Hansen multipole fields and the resonances of a sphere

Conventions

The spherical coordinates are r, θ, φ, with unit vectors e_r, e_θ, e_φ, and R = r e_r is the position vector. The scalar harmonics Y_Jm are orthonormal on the unit sphere; they and the Clebsch–Gordan coefficients carry the Condon–Shortley phases. With the spherical basis e_(±1) = ∓(e_x ± i e_y)/√2, e_0 = e_z, the vector spherical harmonics are

Y_Jlm = Σ_q ⟨l, m−q; 1, q | J, m⟩ Y_(l,m−q) e_q,  l = J−1, J, J+1.  (1)

They couple orbital angular momentum l and spin 1 to total angular momentum J with projection m, in units of ħ, and form a complete orthonormal set of vector fields on the unit sphere. For fixed J and m we write Y for the scalar Y_Jm, and Y₋, Y₀, Y₊ for the vectors with l = J−1, J, J+1. Unless stated otherwise J ≥ 1, and

Λ = √(J(J+1)),  α = √(J/(2J+1)),  β = √((J+1)/(2J+1)),

so that α² + β² = 1 and αβ = Λ/(2J+1). The spherical Bessel functions are j_l and y_l, and h_l = j_l + i y_l. A prime denotes the derivative with respect to the argument. Electromagnetic fields are in SI units and have the time factor exp(−iωt).

Statement

For k > 0, with all Bessel functions taken at ρ = kr, the Hansen fields are

M = j_J Y₀,
N = (curl M)/k = i[β j_(J−1) Y₋ − α j_(J+1) Y₊],
L = ∇(j_J Y)/k = α j_(J−1) Y₋ + β j_(J+1) Y₊.  (2)

Each solves the vector Helmholtz equation ∇²F + k²F = 0, and

curl N = kM,  div M = div N = 0,  curl L = 0,  div L = −k j_J Y.  (3)

With ψ(z) = z j_J(z), a spherical cavity of radius a with a perfectly conducting wall resonates when

j_J(ka) = 0 (TE)  or  ψ′(ka) = 0 (TM).  (4)

Its lowest resonance is the TM mode with J = 1, at ka = 2.744. Problems 1 to 4 prove these statements, Problems 5 and 6 extend them to a dielectric sphere, and Problems 7 and 8 apply them to a model of a silica microsphere.

Problem 1. Radial and tangential harmonics

Define P = Y e_r, V = r∇Y/Λ and X = −i e_r × V. Show that these fields are orthonormal on the unit sphere and that

Y₀ = X,  Y₋ = αP + βV,  Y₊ = −βP + αV.  (5)

Solution. P is radial and has unit norm, while V and X are tangential. Integration by parts on the sphere, with r²∇²Y = −Λ²Y, gives ∫|r∇Y|² dΩ = Λ², so V and X have unit norm too. The field X = (i/Λ) curl(YR) has no divergence, and a second integration by parts gives ∫V*·X dΩ = 0.

Multiplication by e_r, the gradient and the vector product commute with rotations. Hence P, V and X have the quantum numbers J and m of Y. The coupling of l with spin 1 contains J once, so a field that also has a definite l is a multiple of Y_Jlm, with a factor independent of m.

In terms of the orbital operator ℓ = −iR × ∇ we have X = ℓY/Λ. Since ℓ commutes with ℓ², this field has l = J. Its z component is mY/Λ, and by (1) that of Y₀ is ⟨J, m; 1, 0 | J, m⟩Y = mY/Λ. Thus X = Y₀.

For the other two fields, differentiate the two solid harmonics:

∇(r^J Y) = √(J(2J+1)) r^(J−1) (αP + βV),
∇(r^(−J−1) Y) = √((J+1)(2J+1)) r^(−J−2) (−βP + αV).

The Cartesian components of these gradients solve Laplace's equation for r > 0 and are homogeneous of degrees J−1 and −J−2. Their angular parts therefore have l = J−1 and l = J+1. Both combinations of P and V have unit norm, so they equal Y₋ and Y₊ up to phases.

To fix the phases take m = 0 and θ = 0, where V vanishes and P points along +e_z. The z components of Y₋ and Y₊ there have the signs of

⟨J−1, 0; 1, 0 | J, 0⟩ = √(J/(2J−1)),  ⟨J+1, 0; 1, 0 | J, 0⟩ = −√((J+1)/(2J+3)).

These agree with the signs of α and −β, which proves (5). For J = 0 the single vector harmonic is Y₊ = −P.

Problem 2. Gradient and curl

Show that, for a twice differentiable function f(r),

∇(fY) = f′ P + (Λf/r) V,  (6)
curl(fX) = i[(Λf/r) P + ((rf)′/r) V],  div(fX) = 0,  (7)

and deduce the expansions of N and L in (2).

Solution. Equation (6) is the product rule together with the definition of V. For (7) put w = fY. The radial part of ∇w drops out of R × ∇w, so

fX = −(i/Λ) R × ∇w = (i/Λ) curl(wR),

and the divergence vanishes. Now use curl curl = ∇ div − ∇², with div(wR) = 3w + r ∂w/∂r and ∇²(wR) = R∇²w + 2∇w. This gives

curl curl(wR) = ∇[(rf)′ Y] − R∇²w.

By (6) the first term is (rf)″P + Λ((rf)′/r)V. In the second, ∇²w = [(rf)″/r − Λ²f/r²]Y. The second derivatives cancel and leave (Λ²f/r)P + Λ((rf)′/r)V. Multiplication by i/Λ gives (7).

With f = j_J(kr), the three fields take the form

M = (ψ(ρ)/ρ) X,
N = i[(Λ j_J/ρ) P + (ψ′(ρ)/ρ) V],
L = j_J′ P + (Λ j_J/ρ) V.  (8)

The Bessel recurrences (2J+1) j_J/ρ = j_(J−1) + j_(J+1) and (2J+1) j_J′ = J j_(J−1) − (J+1) j_(J+1) turn the coefficients into

Λ j_J/ρ = αβ [j_(J−1) + j_(J+1)],
j_J′ = α² j_(J−1) − β² j_(J+1),
ψ′/ρ = β² j_(J−1) − α² j_(J+1).

Collecting the terms of each Bessel function, we find

N = i[β j_(J−1) (αP + βV) − α j_(J+1) (−βP + αV)],
L = α j_(J−1) (αP + βV) + β j_(J+1) (−βP + αV).

By (5) these are the expansions (2).

Problem 3. Field equations and helicity

Prove the Helmholtz equation and (3). Show that every solution of the Helmholtz equation that is regular at the origin, free of divergence and has given J and m is a combination of M and N. Show that (M ± N)/√2 have helicity ±1 and that L has helicity 0.

Solution. By (1), each Cartesian component of j_l(kr) Y_Jlm is a sum of products of j_l(kr) with scalar harmonics of the same order l. Each product solves the scalar Helmholtz equation. The three fields in (2) are sums of such terms and so solve the vector equation.

Equation (7) gives div M = 0. N is a curl and has no divergence; L is a gradient and has no curl. Further,

curl N = (∇ div M − ∇²M)/k = kM,
div L = ∇²(j_J Y)/k = −k j_J Y,

which completes (3).

A regular solution with given J and m is a combination of the three fields j_l Y_Jlm, because j_l is the regular radial solution for orbital order l. The matrix in (2) that leads from these three fields to M, N and L is unitary, so the Hansen fields span the same space. A vanishing divergence removes L and leaves M and N. For J = 0 the space is spanned by L alone, and it contains no nonzero solution free of divergence.

The spin-1 matrices have the Cartesian elements (S_a)_bc = −iε_abc, so that S·(−i∇)F = curl F. On solutions of the Helmholtz equation the helicity, which is the spin component along the wave vector, is therefore the operator curl/k. From (2) and (3),

curl(M ± N) = ±k(M ± N),  curl L = 0,

and the helicities are ±1 and 0.

The proofs of (2), (3) and (8) used the differential equation and the recurrences of j_l, which y_l and h_l share. These equations therefore hold for r > 0 with y_l or h_l in place of j_l, and by analytic continuation for complex k.

Problem 4. The conducting sphere

A perfectly conducting wall at r = a encloses a homogeneous, lossless, non-magnetic medium of refractive index n, free of charges and currents. Prove (4). Show that the first positive zeros z_TM of ψ′ and z_TE of ψ obey

Λ < z_TM < z_TE,  (9)

and find the lowest resonance.

Solution. Maxwell's equations read curl E = iωμ₀H and curl H = −iωε₀n²E. They imply div E = 0 and the Helmholtz equation with k = nω/c. By Problem 3 there are two regular solutions for each J ≥ 1 and m. With Z = μ₀c/n they are, up to an amplitude,

TE: E = M,  H = −iN/Z;
TM: E = iN,  H = M/Z.

Since M is tangential, the electric field is transverse to e_r in the first (TE) and the magnetic field in the second (TM).

The tangential part of E must vanish at the wall. By (8) it is proportional to ψ(ka)X for TE and to ψ′(ka)V for TM. X and V are orthogonal, so the two types cannot cancel each other, and (4) follows. Neither condition contains m, so each resonance has 2J+1 modes.

The Bessel equation for ψ is

ψ″ = (Λ²/z² − 1)ψ.  (10)

Near z = 0 the function ψ is positive and rising, and by (10) its slope keeps growing up to z = Λ. Beyond Λ the slope falls as long as ψ is positive. Between Λ and the first zero of ψ, the slope therefore passes through zero once. This proves (9) and shows that z_TM is the position of the first maximum of ψ.

To compare different J, put s = r/a and u(s) = ψ(kas), so that −u″ + Λ²u/s² = (ka)²u. By the Rayleigh principle the lowest eigenvalue with u′(1) = 0 is

z_TM² = min [∫₀¹ (u′² + Λ²u²/s²) ds / ∫₀¹ u² ds],

where the trial functions satisfy u(0) = 0. The quotient increases with Λ. Together with (9), this makes the TM mode with J = 1 the lowest of all.

For J = 1 we have ψ = (sin z)/z − cos z, and (4) becomes tan z = z for TE and tan z = z/(1 − z²) for TM. The first roots for the three lowest orders are:

J = 1: z_TM = 2.744, z_TE = 4.493
J = 2: z_TM = 3.870, z_TE = 5.763
J = 3: z_TM = 4.973, z_TE = 6.988

Problem 5. The dielectric sphere

Remove the wall, so that the sphere, with a constant real index n > 1, lies in vacuum. Put k₀ = ω/c, x = k₀a and ξ(x) = x h_J(x). Show that the modes with outgoing waves outside satisfy

Φ(x) ≡ p ψ′(nx)/ψ(nx) − ξ′(x)/ξ(x) = 0,  (11)

with p = n for TE and p = 1/n for TM, and that no root is real.

Solution. At large r, h_J(k₀r) is proportional to exp(ik₀r)/r, which is outgoing for our time factor. Write the transverse field, E for TE and H for TM, as f(r)X, with

rf = Aψ(nk₀r) for r < a,  rf = Bξ(k₀r) for r > a.

The tangential parts of E and H are continuous at the surface. For the transverse field this means Aψ(nx) = Bξ(x). The other field follows from (7). For TE, H = curl E/(iωμ₀), so (rf)′ is continuous. For TM, E = i curl H/(ωε₀ε), with ε = n² inside and ε = 1 outside, so (rf)′/ε is continuous. Both cases read

pAψ′(nx) = Bξ′(x).

Dividing this by the first condition gives (11).

For real x > 0 write ξ = ψ + iχ with χ = x y_J. The Wronskian ψχ′ − ψ′χ = 1 gives

ξ′/ξ = G + i/W,  W = ψ² + χ²,  G = W′/(2W).  (12)

The first term of Φ is real for real x, so Im Φ = −1/W does not vanish, and no root is real.

Problem 6. Position and width of a resonance

Let x₀ be the lowest positive solution of Re Φ = 0, that is, of

p ψ′(nx₀)/ψ(nx₀) = G(x₀).  (13)

Show that nx₀ lies between the two roots of the conducting sphere, in the order

z_TM < nx₀(TE) < nx₀(TM) < z_TE.  (14)

Under the premises W ≫ 1, KW² ≫ 1 and KW ≫ |G|, with K as defined below, show that to first order in 1/W equation (11) has the root x₀ − iγ, with

γ = 1/(KW),  Q ≡ x₀/(2γ) = x₀KW/2,  (15)

K = n² − 1 (TE),  K = (n² − 1)[G² + Λ²/(nx₀)²] (TM).

Here G and W are taken at x₀, and Q is the quality factor.

Solution. The squared modulus W = |ξ|² has the finite series

W(x) = Σ_s (J+s)! (2s)! / [(J−s)! (s!)² (2x)^(2s)],  s = 0, …, J.

All its coefficients are positive, so W decreases with x and G < 0. By Problem 4, D(z) = ψ′(z)/ψ(z) is positive below z_TM and negative between z_TM and z_TE, where it tends to −∞. Hence Re Φ is positive for nx ≤ z_TM and changes sign before nx reaches z_TE.

Both ψ and ξ obey (10), so D satisfies the Riccati equation D′ = Λ²/z² − 1 − D², and ξ′/ξ satisfies the same equation. It follows that

Φ′ = pn[Λ²/(nx)² − 1 − D²] − [Λ²/x² − 1 − (G + i/W)²].

At a solution of (13) we have D = G/p, and this reduces to

Φ′(x₀) = −K − 1/W² + 2iG/W,
K = pn − 1 + (1 − p/n)Λ²/x₀² + (n/p − 1)G².

Inserting p = n and p = 1/n gives the two stated values of K, and both are positive. Thus Re Φ crosses zero downward at every solution, and the interval contains one solution for each polarization. At the TE solution nD = G, so the TM function has the real part D/n − G = G(1/n² − 1) > 0. Its zero lies further to the right, which completes (14).

Finally Φ(x₀) = −i/W, and the premises make −K the leading term of Φ′(x₀). To first order in 1/W, the equation Φ(x₀ + δ) = 0 becomes −i/W − Kδ = 0, so δ = −i/(KW). The frequency is ω = c(x₀ − iγ)/a. The squared field therefore decays as exp(−t/τ) with τ = a/(2cγ), and Q = τ Re ω. The vacuum wavelength of the resonance is λ = 2πa/x₀.

Problem 7. Whispering-gallery modes of a silica microsphere

Model a silica microsphere as a homogeneous, lossless, non-magnetic sphere in vacuum, with radius a = 10 μm and an assumed constant index n = 1.45. All numbers that follow belong to this model. Show that the resonances of Problem 6 with J = 50 lie at λ = 1623 nm (TE) and λ = 1604 nm (TM), with radiative quality factors 4.7 × 10⁶ and 3.2 × 10⁶. Show that they are whispering-gallery modes, in the sense that the field oscillates radially in a shell under the surface and is separated from the outgoing wave by a barrier.

Solution. For this order Λ = 50.50, and the conducting sphere has z_TM = 53.59 and z_TE = 57.64. By (14) these two numbers bracket nx₀. Solving (13) between them and evaluating (12) and (15) gives:

nx₀: TE 56.12, TM 56.80
x₀: TE 38.71, TM 39.17
λ in nm: TE 1623, TM 1604
G: TE −0.805, TM −0.779
W: TE 2.20 × 10⁵, TM 1.05 × 10⁵
K: TE 1.10, TM 1.54
Q: TE 4.69 × 10⁶, TM 3.17 × 10⁶
τ in ns: TE 4.04, TM 2.70

The three premises of Problem 6 hold for both modes. As a check of (15), moving from x₀ to x₀ − iγ reduces |Φ| by more than three orders of magnitude in each case. Since the model has no absorption, Q measures the loss by radiation, and the TE mode has the larger value.

For the radial structure take the real frequency cx₀/a. By (10), u = rf obeys

u″ + (εk₀² − Λ²/r²)u = 0

in each medium. Inside, the bracket is positive for r > r₁ = Λa/(nx₀). Outside, it is negative for r < r₂ = Λa/x₀. Both modes have x₀ < Λ < nx₀, so r₁ < a < r₂. The equation is oscillatory in the shell r₁ < r < a, has a barrier in a < r < r₂, and is oscillatory again beyond r₂.

For the TE mode r₁ = 9.00 μm and r₂ = 13.0 μm; for the TM mode they are 8.89 μm and 12.9 μm. By (14), u has no node between the centre and the surface. It has one maximum there, at r = z_TM a/(nx₀), which is 9.55 μm for TE and 9.44 μm for TM.

Across the barrier between the surface and r₂, |u|² falls by more than four orders of magnitude, as the plot of |u(r)/u(a)|² shows for both modes with J = 50 and n = 1.45. Each curve peaks in the shell under the surface and levels off beyond r₂, where the field becomes the outgoing wave. Far from the sphere the curves tend to 1/W, with W taken at x₀, and this level is lower for the TE mode.

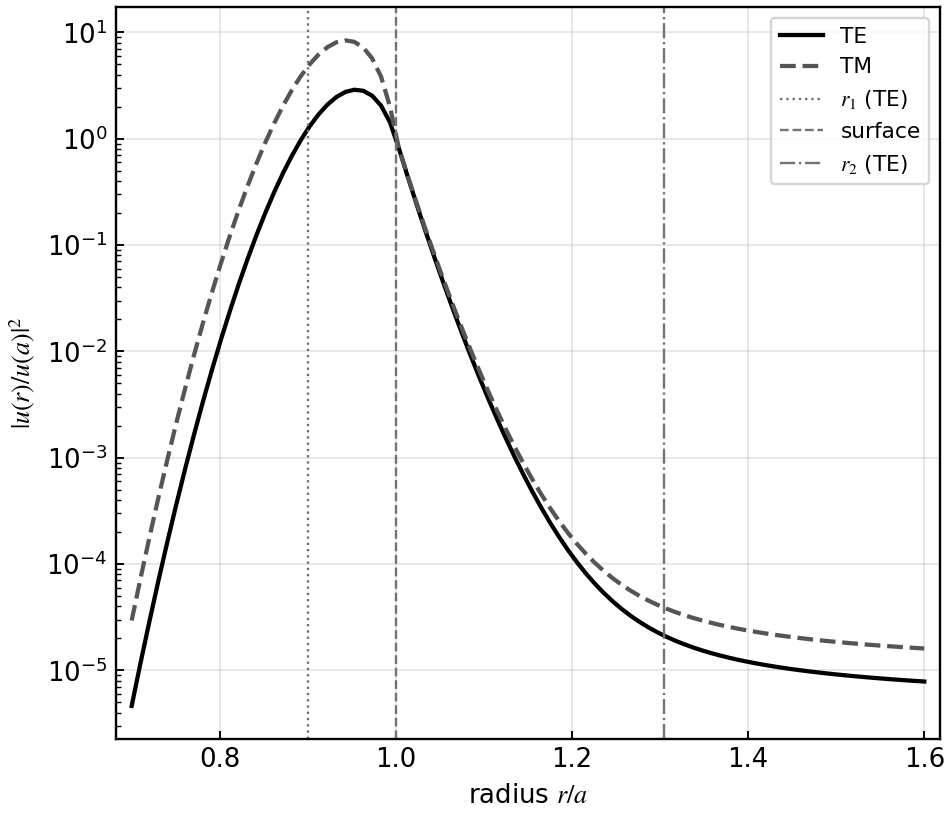

Problem 8. The equatorial mode and its spin

Take m = J in the sphere of Problem 7. Show that the transverse field is concentrated in a belt about the equator and that on the equator the TE electric field is parallel to the z axis. Show that just outside the equator the TM electric field has, to leading order in 1/W,

E_φ/E_r = iη,  η = x₀G/(J+1),  σ = 2η/(1 + η²).  (16)

Here σ = (|E₊|² − |E₋|²)/|E|² is the local spin projection on z, and E₊ and E₋ are the coefficients of e_(+1) and e_(−1) in E.

Solution. For m = J the scalar harmonic is proportional to (sin θ)^J exp(iJφ). The definitions of Problem 1 give

V = (J/Λ)(cos θ e_θ + i e_φ) Y/sin θ,
X = −(J/Λ)(e_θ + i cos θ e_φ) Y/sin θ.

Hence |X|² is proportional to (sin θ)^(2J−2) (1 + cos²θ). For J = 50 this function peaks at the equator, with a full width at half maximum of 13.8 degrees. At θ = π/2 the field X lies along e_θ = −e_z, so the TE electric field is linearly polarized there and has σ = 0.

The TM electric field is proportional to curl(fX). On the equator V = i(J/Λ)Y e_φ, and (7) gives

E_θ = 0,  E_φ/E_r = iJ(rf)′/(Λ²f).

Just outside the surface (rf)′/f = xξ′/ξ, which by (12) is x₀G to leading order. With Λ² = J(J+1) this gives the ratio in (16). At φ = 0 the field is proportional to

e_x + iηe_y = [−(1 + η)e_(+1) + (1 − η)e_(−1)]/√2,

and a rotation about z changes the phases of the two coefficients but not their moduli. Therefore σ = [(1 + η)² − (1 − η)²]/[2(1 + η²)], which is (16). Since G < 0, the local spin is opposite to the total angular momentum.

The expansion (2) identifies the term that carries this spin. For m = J, a component along e_(−1) in (1) requires the orbital projection J+1, so it comes from the Y₊ term of N alone. By orthonormality, the share of that term in ∫|E|² dΩ just outside the surface is

α²|h_(J+1)|² / (α²|h_(J+1)|² + β²|h_(J−1)|²),

with the Hankel functions taken at x₀. For the TM whispering-gallery mode of the model silica sphere this share is 0.945, and on the equator η = −0.599 and σ = −0.881.